# Choosing a gate voltage to fill traps by depth

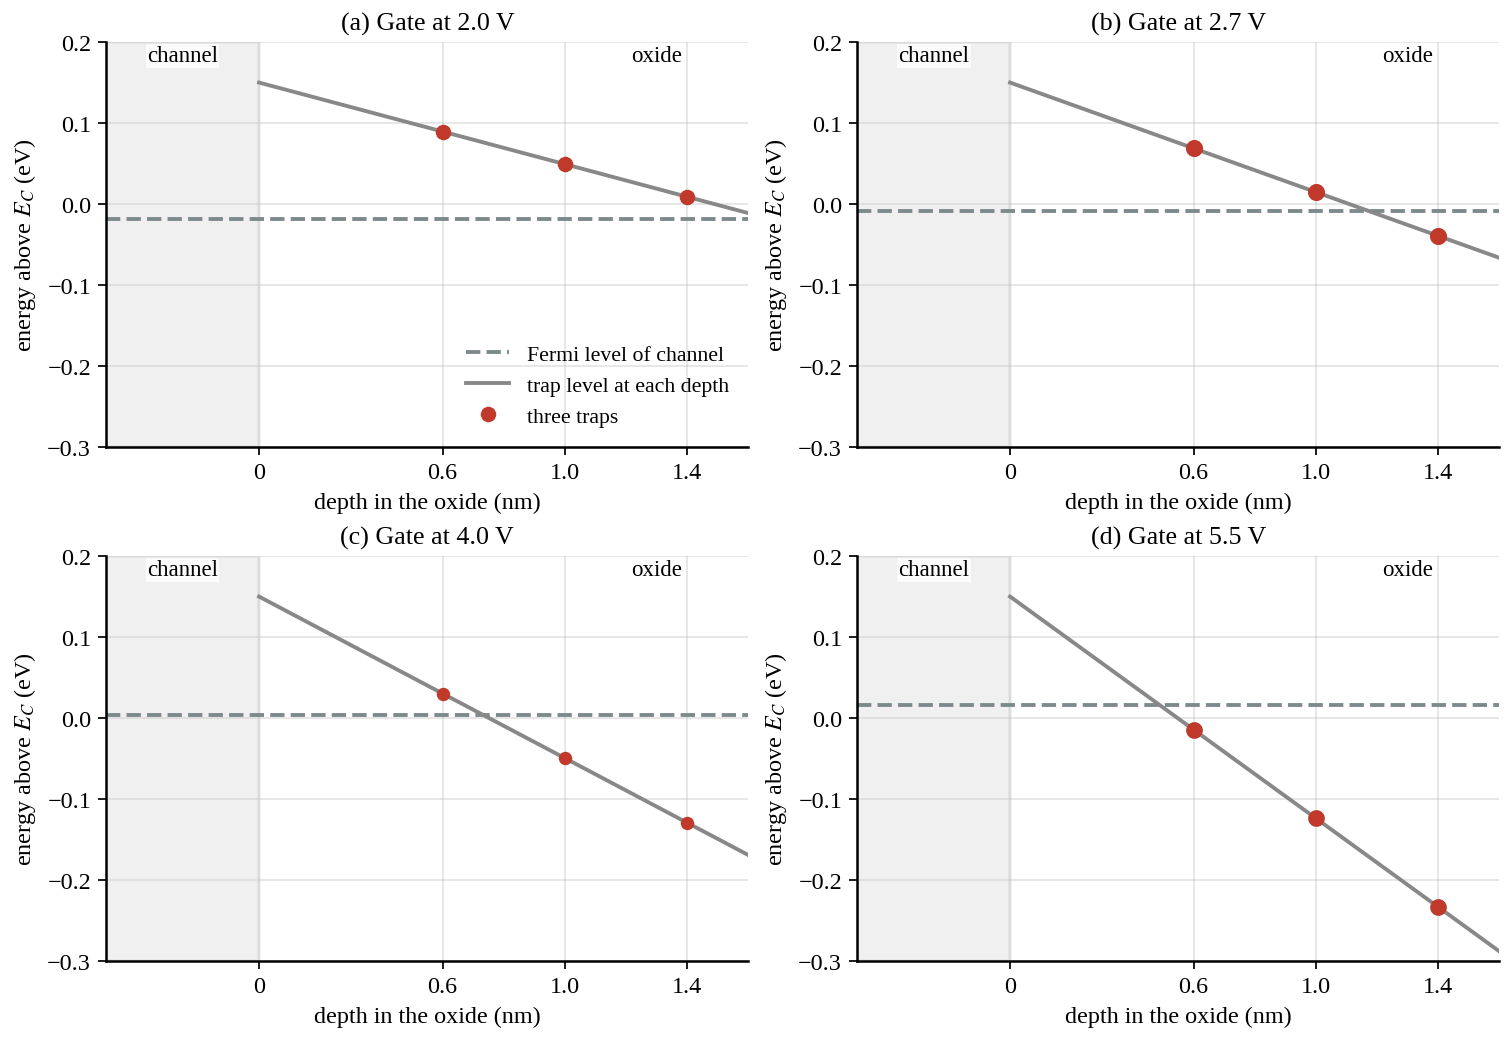

A transistor has a channel of n-type monolayer WSe₂ on 20 nm of SiO₂. Defects in the oxide near the channel can trap electrons from it. Suppose an experiment needs the traps at 1.0 and 1.4 nm mostly filled, while those at 0.6 nm stay mostly empty. Which gate voltage should be applied?

The figure shows the calculated energies at 300 K for four settings, using rough typical material values. All traps are taken to be of one kind, with a level 0.15 eV above the channel's conduction-band edge $E_C$ when there is no field. Trapped charge is assumed too sparse to disturb the field.

In equilibrium, a trap whose level lies below the channel's Fermi level is more likely full than empty. The required setting is therefore the one where the dashed line passes between the first and second red dots. Find that panel before reading on.

**How complete is the selection?** The occupancy of a trap is

$$f=\frac{1}{1+e^{(E_T-E_F)/k_BT}},$$

where $E_T$ is the trap level, $E_F$ the Fermi level and $k_BT=0.026$ eV. In your panel, the first dot lies about 0.03 eV above the dashed line and the second about 0.05 eV below it. The traps at 0.6 nm are then about one quarter full, and those at 1.0 nm nearly nine tenths full. The traps at 1.4 nm are almost completely full.

The deeper traps are thus the first to become favourable for electrons as the gate voltage rises. The oxide field $F$ lowers a trap at depth $x$ by $qFx$, with $q$ the elementary charge, so greater depth gives the gate more leverage.

**From four settings to a design rule.** Compare the dashed lines in panels (a) and (d), then the dots at 1.4 nm. The Fermi level rises by only about 0.03 eV, while the dot falls by about 0.24 eV. The channel can take up many electrons with little change in its Fermi level, so nearly all the gate voltage $V$ drops across the oxide thickness $t_{ox}$, and $F\approx V/t_{ox}$. Here $V$ is counted from a zero that absorbs the work functions.

With the Fermi level close to $E_C$, the solid and dashed lines cross at a depth $x_c$ given by

$$x_c\approx\frac{\Delta_0}{qF},\qquad V\approx\frac{\Delta_0}{q}\,\frac{t_{ox}}{x_c},$$

where $\Delta_0=0.15$ eV. To put the crossing midway between the first two traps, set $x_c=0.8$ nm:

$$V\approx0.15\ \text{V}\times\frac{20}{0.8}=3.75\ \text{V}.$$

A somewhat lower voltage keeps the shallow traps emptier; a somewhat higher one fills the deeper traps more completely.

**Would a thinner oxide select better?** Two traps separated in depth by $\Delta x$ differ in energy by $qF\Delta x$. Once the crossing has been placed at $x_c$, this becomes

$$qF\Delta x\approx\Delta_0\frac{\Delta x}{x_c}=0.15\ \text{eV}\times\frac{0.4}{0.8}=0.075\ \text{eV}.$$

The oxide thickness has cancelled. A 10 nm oxide would do the same job at about half the voltage, but no more selectively. The formula also shows that traps at 1.0 and 1.4 nm are harder to tell apart than those at 0.6 and 1.0 nm: the spacing is the same, but the crossing must lie deeper, which calls for a weaker field.

**How long should the voltage be held?** The figure gives the equilibrium filling, and electrons must tunnel to reach it. Each extra 0.1 nm of depth cuts the tunnelling factor to about 0.35 of its value, so 0.4 nm cuts it to $0.35^4\approx0.015$. Choose the voltage from the crossing, and the holding time from the deepest trap that must fill.